# The three-particle density matrix in the anti-Hermitian contracted Schrödinger equation

**Problem.** The anti-Hermitian contracted Schrödinger equation (ACSE) assumes the true three-particle reduced density matrix (3-RDM). Locate this assumption, drop it by omitting the three-body cumulant, and evaluate the error for a model of the H₂O symmetric stretch.

**(a) Where it enters**

Take a normalised state $\psi$, a Hermitian two-body Hamiltonian $H$, and $\Gamma_\mu=p^\dagger q^\dagger sr$ in orthonormal spin orbitals. Under $\psi\to e^{\epsilon S}\psi$ with anti-Hermitian $S=\sum_\mu s_\mu\Gamma_\mu$, at $\epsilon=0$,

$$\frac{dE}{d\epsilon}=\langle[H,S]\rangle=-\sum_\mu s_\mu A_\mu,\qquad A_\mu=\langle[\Gamma_\mu,H]\rangle .$$

Stationarity for every such $S$ is the ACSE, $A_\mu=0$. Four-body terms cancel in the commutator, so the 2- and 3-RDMs determine $A_\mu$.

The choice $s_\mu=A_\mu^*$ gives $dE/d\epsilon=-\sum_\mu|A_\mu|^2$, and here the assumption enters. Keep the rotation unitary, but build $S$ from the residual $\tilde A=A+\delta A$ of an approximate Hermitian 3-RDM:

$$\frac{dE}{d\epsilon}=-\sum_\mu|A_\mu|^2-\operatorname{Re}\sum_\mu\delta A_\mu^*A_\mu .$$

**(b) The first correction**

Model the molecule as two identical, independent, nonpolar O–H bonds. Each is a two-electron Hubbard dimer with hopping $t>0$, repulsion $U>0$, bonding orbital $g$ and antibonding orbital $u$:

$$H=-t(n_g-n_u)+\tfrac U2(N_\alpha N_\beta+X_\alpha X_\beta).$$

Here $n_g,n_u$ are spin-summed occupations, $N_\sigma=n_{g\sigma}+n_{u\sigma}$ and $X_\sigma=g_\sigma^\dagger u_\sigma+u_\sigma^\dagger g_\sigma$. Restrict each bond's generator to $S=\tilde A(T-T^\dagger)$, with $T=u_\alpha^\dagger u_\beta^\dagger g_\beta g_\alpha$. Then

$$[T,H]=-4tT+\tfrac U2\left[n_{u\alpha}n_{u\beta}(1-n_g)-n_{g\alpha}n_{g\beta}(1-n_u)\right].$$

For $\psi=\cos(\phi/2)|g^2\rangle-\sin(\phi/2)|u^2\rangle$, where $|u^2\rangle=T|g^2\rangle$, triple occupations vanish. Per bond,

$$E=\tfrac U2-W\cos(\phi-\phi_0),\qquad A=W\sin(\phi-\phi_0),$$

with $W=\sqrt{4t^2+U^2/4}$ and $\tan\phi_0=U/4t$.

The 1-RDM is diagonal, so omitting the three-body cumulant replaces, for distinct spin orbitals,

$$\langle n_in_jn_k\rangle\to\langle n_in_j\rangle\langle n_k\rangle+\langle n_in_k\rangle\langle n_j\rangle+\langle n_jn_k\rangle\langle n_i\rangle-2\langle n_i\rangle\langle n_j\rangle\langle n_k\rangle .$$

This gives $-\tfrac14\sin^2\phi\cos\phi$ for $\langle n_{g\alpha}n_{g\beta}n_{u\sigma}\rangle$ and the opposite for $\langle n_{u\alpha}n_{u\beta}n_{g\sigma}\rangle$. Hence

$$\delta A=-\tfrac U2\sin^2\phi\cos\phi .$$

The flow $d\phi/d\epsilon=-2\tilde A$, started at $\phi=0$, approaches the root $\tilde\phi$ of

$$\frac{\tan\phi}{1+\sin^2\phi}=\frac U{4t}.$$

The left side increases monotonically on $(0,\pi/2)$ and lies below $\tan\phi$, so this root is unique there and exceeds $\phi_0$. Between $\phi_0$ and $\tilde\phi$, $dE/d\epsilon=-2A\tilde A>0$: **the flow passes the minimum and climbs.**

To first order in $\delta A$, using $U/2=W\sin\phi_0$,

$$\tilde\phi-\phi_0\simeq-\frac{\delta A(\phi_0)}W=\sin^3\phi_0\cos\phi_0 .$$

The energy excess of both bonds and its leading term are

$$\Delta E=2W[1-\cos(\tilde\phi-\phi_0)],\qquad \boxed{\Delta E_{\rm lead}=\tfrac U2\sin^5\phi_0\cos^2\phi_0 .}$$

**(c) Size along the stretch**

Lengthen both bonds by $\Delta r$, with $t=t_0e^{-\Delta r/\ell}$. Assume $t_0$ = 5 eV, $\ell$ = 0.5 Å and $U$ = 10 eV; the results are the model's. The correlation energy relative to $\phi=0$ has magnitude $E_c=2(W-2t)$, and $\Delta E$ uses the numerical root.

| $\Delta r$ (Å) | $\Delta E_{\rm lead}$ (eV) | $\Delta E$ (eV) | $\Delta E/E_c$ (%) |
|---|---|---|---|
| 0 | 0.0716 | 0.138 | 5.8 |
| 0.5 | 0.595 | 0.413 | 8.2 |
| 1.0 | 0.286 | 0.0855 | 1.1 |

The leading term underestimates the excess in the first row and overestimates it in the others, by a factor of 3.3 in the last. It peaks at $\tan^2\phi_0=5/2$, where $\Delta r$ = 0.58 Å and $\Delta E_{\rm lead}$ = 0.62 eV. At dissociation $\phi_0$ and $\tilde\phi$ both tend to $\pi/2$, and the excess vanishes.

Expanding the root $\tilde\phi$ to first order in $\delta A$ gave $\Delta E_{\rm lead}$, which the figure compares with the full excess $\Delta E$ along the stretch for $t_0$ = 5 eV, $\ell$ = 0.5 Å and $U$ = 10 eV. Both are largest at an intermediate stretch, but $\Delta E$ peaks earlier and lower. The curves cross between the two maxima, and the leading term stays too large from there on.

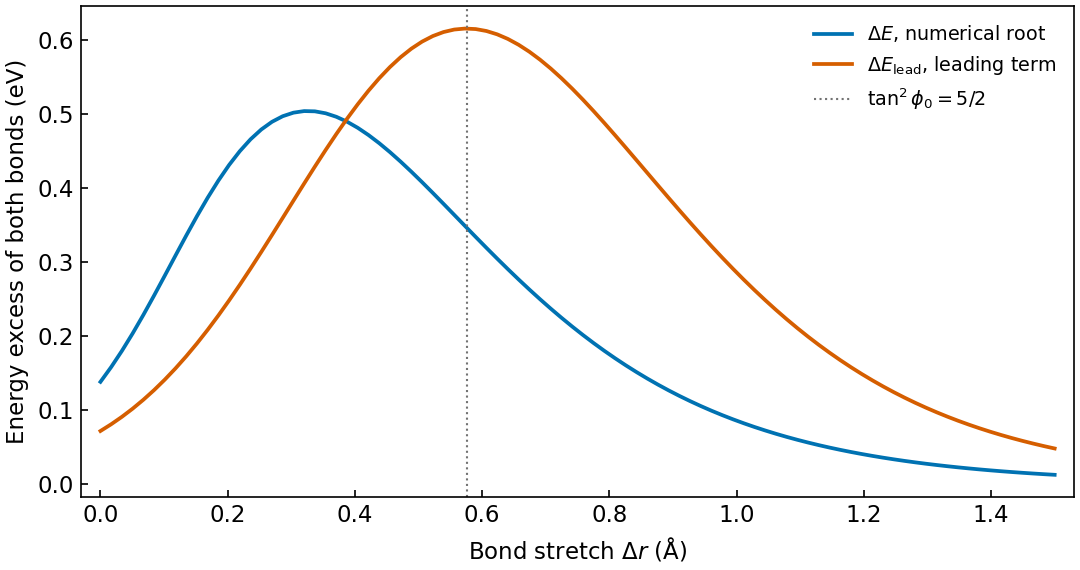

